WHEN THE FIELD IS NOT UNIFORM: A CORRECTION TO THE ACCELERATION THEOREM

The acceleration theorem says that a uniform field moves an electron's whole quasimomentum distribution at a constant rate, even while the field mixes bands. Its key assumption is that the field is the same everywhere. Fixed charge in a semiconductor superlattice breaks that assumption, and the resulting error can be derived.

The theorem

Take one electron of charge −e, without collisions, in a lattice of period a along x. A constant electric field F > 0 gives

H = H0 + eFx,

where H0 is periodic. Define the translation operator by (Tψ)(x) = ψ(x + a). A Bloch state of quasimomentum k then has T = exp(ika). T commutes with H0, and for every integer n

[x, Tⁿ] = −na Tⁿ.

With ω = eFa/ħ, the equation of motion d⟨Tⁿ⟩/dt = (i/ħ)⟨[H, Tⁿ]⟩ becomes

d⟨Tⁿ⟩/dt = −inω⟨Tⁿ⟩, so ⟨Tⁿ⟩(t) = ⟨Tⁿ⟩(0) exp(−inωt).

The averages ⟨Tⁿ⟩ for all n are the Fourier coefficients of the quasimomentum distribution summed over bands. Each acquires the phase of a shift by −eFt/ħ, so the distribution moves rigidly:

k(t) = k(0) − eFt/ħ, modulo 2π/a.

No step requires the electron to stay in one band.

Where uniformity enters

For a general added potential energy V(x),

[V, T] = [V(x) − V(x + a)] T.

The equation for ⟨T⟩ closes because V(x + a) − V(x) is the same at every x. Now let the field be F + F′x, with constant gradient F′. The added energy is V = eFx + eF′x²/2, and

d⟨T⟩/dt = −iω⟨T⟩ − (ieF′a/2ħ)⟨xT + Tx⟩.

The rate now depends on where the electron is.

The first correction

The last term already contains F′. To first order, its average can therefore be evaluated with the uniform-field motion. Two facts about that motion suffice, written for operators at time s:

1. T(s) = T exp(−iωs).
2. H0 + eFx is conserved, so x(s) = x + [H0 − H0(s)]/(eF).

T commutes with H0(s), because T(s) does. Integrate over one Bloch period τ = 2π/ω, and let H̄0 be the average of H0(s) over that period. Since ωτ = 2π, the uniform-field value of ⟨T⟩ returns to its start, and the change left over is

⟨T⟩(τ) − ⟨T⟩(0) = −iπ(F′/F) [⟨xT + Tx⟩ + (2/eF)⟨T(H0 − H̄0)⟩],

with the averages on the right taken in the initial state. This first-order result still allows any interband mixing.

To evaluate it, use a one-band tight-binding model of width Δ:

H0 = Δ/2 − (Δ/4)(T + T†).

Over a period the terms in T and T† average to zero, so H̄0 = Δ/2. Start with a real wave packet that is symmetric about x = 0. Reality makes ⟨xT + Tx⟩ equal to ⟨xT† + T†x⟩, while reflection makes it the negative of the same quantity, so it vanishes. What remains is

⟨T⟩(τ) − ⟨T⟩(0) = iπ F′Δ(1 + ⟨T²⟩)/(2eF²).

For ⟨T⟩(0) > 0 this is a phase error

δ = π F′Δ(1 + ⟨T²⟩)/(2eF²⟨T⟩).

For F′ > 0 the phase is positive, while the field drives the phase negative. The distribution therefore lags. The cause is visible in fact 2: averaged over a period, the electron is displaced by −Δ⟨T⟩/(2eF), towards the weaker field.

How large it is in a superlattice

Consider a model superlattice with these assumed parameters: period 10 nm, miniband width 20 meV, field 10000 V/cm at the packet centre and relative permittivity 12. Let it contain an assumed uniform density of 10¹⁴ cm⁻³ ionised donors, with no other charge. Gauss's law gives

F′ = eN/(κε₀) = 1.51 × 10⁷ V/cm²,

where N is the donor density and κ the relative permittivity.

Let the initial amplitudes on the sites be proportional to exp(−x²/4σ²), with an assumed σ of 30 nm. Summing over sites gives ⟨T⟩ = 0.986 and ⟨T²⟩ = 0.946. Then:

Bloch period: 0.414 ps
Mean displacement: 9.86 nm towards negative x
Phase lag after one period: δ = 0.00935 rad
Lag as a share of the full cycle: 0.149 percent

As a check, the same one-band model can be evolved numerically with the complete quadratic potential, on sites −30 to 30. The lag after one period is then 0.00938 rad.

The formula also gives a design rule. At fixed Δ, F, a and packet shape, the first-order lag is proportional to the donor density. Halving the density halves the lag.

The first-order line and the full lag nearly coincide at low donor density, but the full lag rises above the line as the density grows. Both are plotted after one Bloch period, the full lag coming from the numerical one-band evolution with the complete quadratic potential. Held fixed are a = 10 nm, Δ = 20 meV, F = 10000 V/cm, κ = 12 and σ = 30 nm.

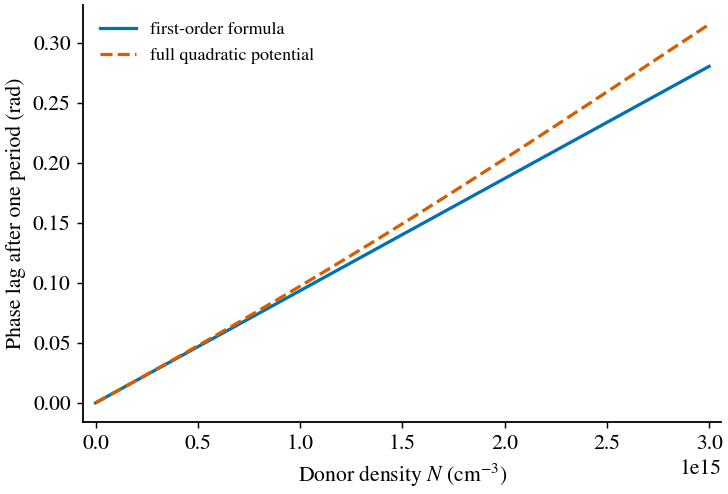

